Follow one polar layer, an idealized InP sheet that keeps its bulk properties, as 99 more are stacked with it in vacuum and the vibration's wavelength is then stretched. The model calculation below gives the gap between the longitudinal (LO) and transverse (TO) optical vibrations. It lets the layers respond only in the film plane, and the next calculation should remove that restriction. The layer's route shows where this will matter.

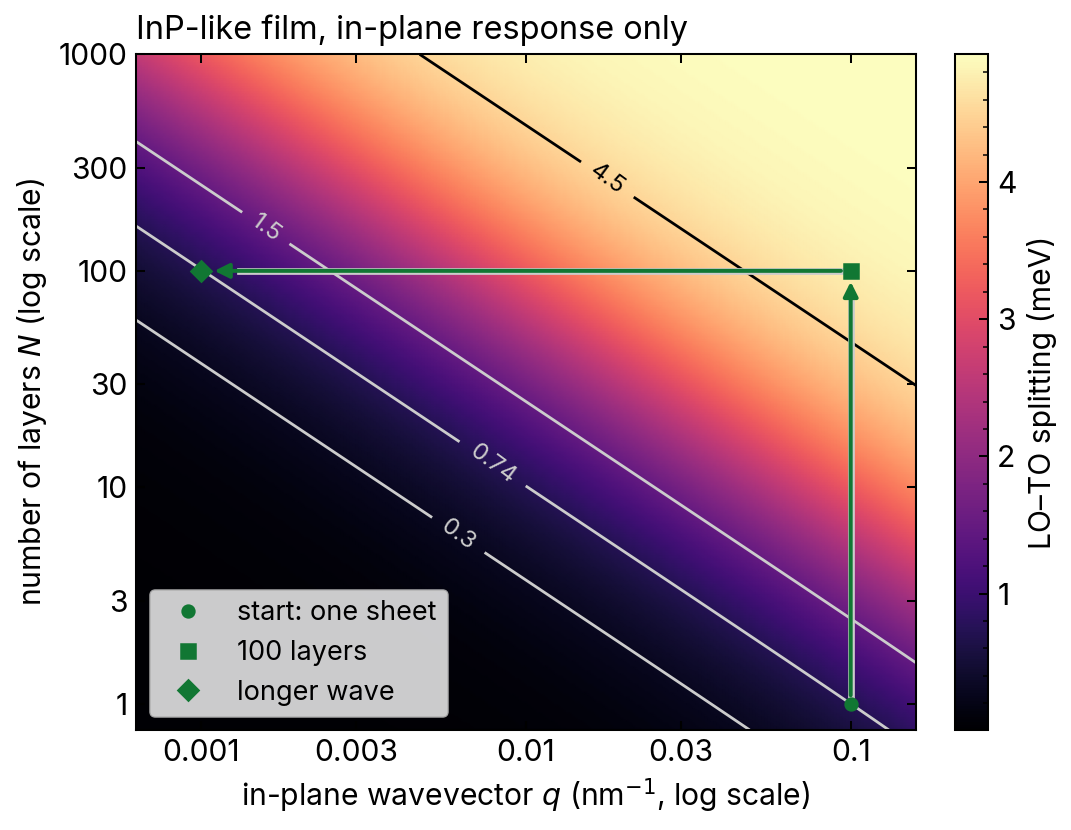

**What the route tells us.** Start at the green circle and read the contour beneath it. Going up, the layer gains neighbours whose fields stiffen its LO vibration. Going left, the wavevector $q$ falls a hundredfold, and the diamond lands almost exactly on the contour where the layer began.

A single sheet's field weakens in proportion to $q$ at long wavelength, while $N$ layers within reach of one another multiply it by $N$. The gap therefore follows the product $Nq$, which is the same at circle and diamond.

The square is different. Fields reach about $1/q=10$ nm there, but 100 layers at a spacing of $d=0.339$ nm make a film 34 nm thick. Our layer no longer feels the whole stack, and out-of-plane fields become important.

**The calculation.** Treat the film as a uniform slab that responds equally in all directions. Its corresponding LO-like mode obeys

$$\varepsilon(\omega)\tanh\!\left(\frac{qNd}{2}\right)=-1,\qquad \varepsilon(\omega)=9.6\,\frac{\omega_{LO}^2-\omega^2}{\omega_{TO}^2-\omega^2},$$

with bulk energies $\hbar\omega_{TO}=38.0$ meV and $\hbar\omega_{LO}=42.93$ meV.

1. **Solve at the circle and the diamond.** The equation contains only $Nq$, so the two answers must be identical. If they differ, the code is wrong. Both should also stay close to the contour you read.
2. **Solve at the square.** For a very thick film the tanh tends to 1, so the mode ends where $\varepsilon=-1$. That is 4.49 meV above TO, and no slab can exceed it. Match the square's colour to the colour bar: whatever you read above 4.49 meV is the least by which the gap must drop.
3. **Scan the vertical arrow in steps of $N$.** It crosses the black line near 45 layers, at a thickness of about 15 nm. In the new map this crossing must be gone, along with the entire black line, because its value lies just above the slab's ceiling.

**What we decide with it.** Plot the difference between the two models along the whole route. Where it is smaller than the energy resolution of a planned experiment, the simpler in-plane map is good enough for choosing film thickness and wavevector. Where it is larger, use the slab result. To test the out-of-plane response itself, choose a film near the square; the diamond would barely reveal it, even though it has just as many layers.